The gain from 3 to 13 terms is real, but it doesn't continue across the whole axis as you concluded. More terms help only up to a fixed $x$, and the black curve tells you where that is.

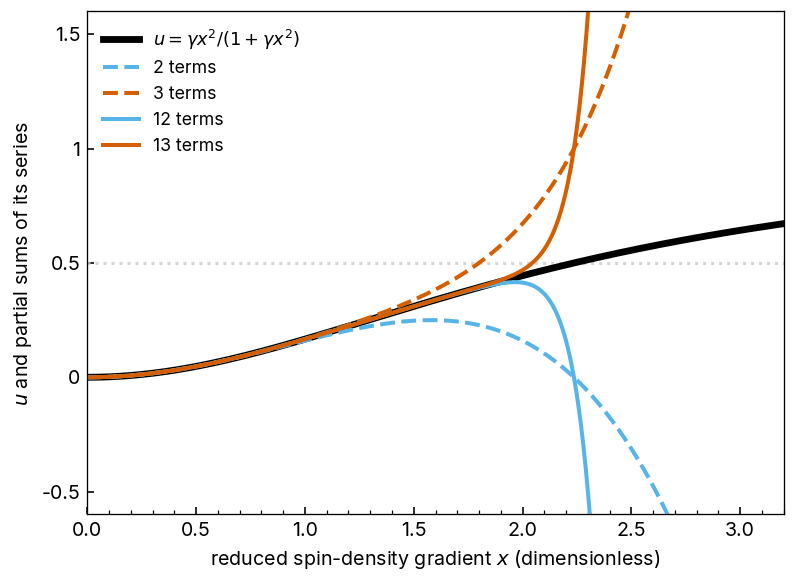

Find where the two blue curves cross each other, then where the two orange ones do. Both crossings lie at the same $x$. Now follow the black curve to the dotted line at one half: same $x$ again. One reading comes from failing partial sums, the other from a perfectly smooth function.

To see why they agree, write $q=\gamma x^2$, where $x=|\nabla\rho_\sigma|/\rho_\sigma^{4/3}$ and $\rho_\sigma$ is the density of one spin. The sum of the first $m$ terms of $q-q^2+q^3-\dots$ is

$$S_m=u\,[1-(-q)^m],\qquad u=\frac{q}{1+q}.$$

The relative error has size $q^m$. Below $q=1$, extra terms shrink it; above, they enlarge it. That is why the solid curves, the better ones on the left of the crossings, are the worse ones on the right. At $q=1$ exactly, every even sum is 0 and every odd sum is $2u=1$, however many terms you take.

The obstacle is the pole of $u$ at $q=-1$, which means imaginary $x$, so the black curve shows no trace of it. Half-saturation is at $q=+1$, equally far from the origin. Hence both readings measure $\gamma^{-1/2}$. Square your crossing value and invert it: you should get about 0.2, the $\gamma$ that the B97 functional uses for same-spin correlation.

This link belongs to this particular $u$, not to saturation in general. The function $1-e^{-\gamma x^2}$ also levels off at 1, yet its power series converges for every $x$.

For your functional, this means keeping the polynomial in $u$ and not re-expanding it in $x^2$. In an exponential density tail $x$ grows without bound, so you will always pass the crossing, while $u$ never exceeds 1.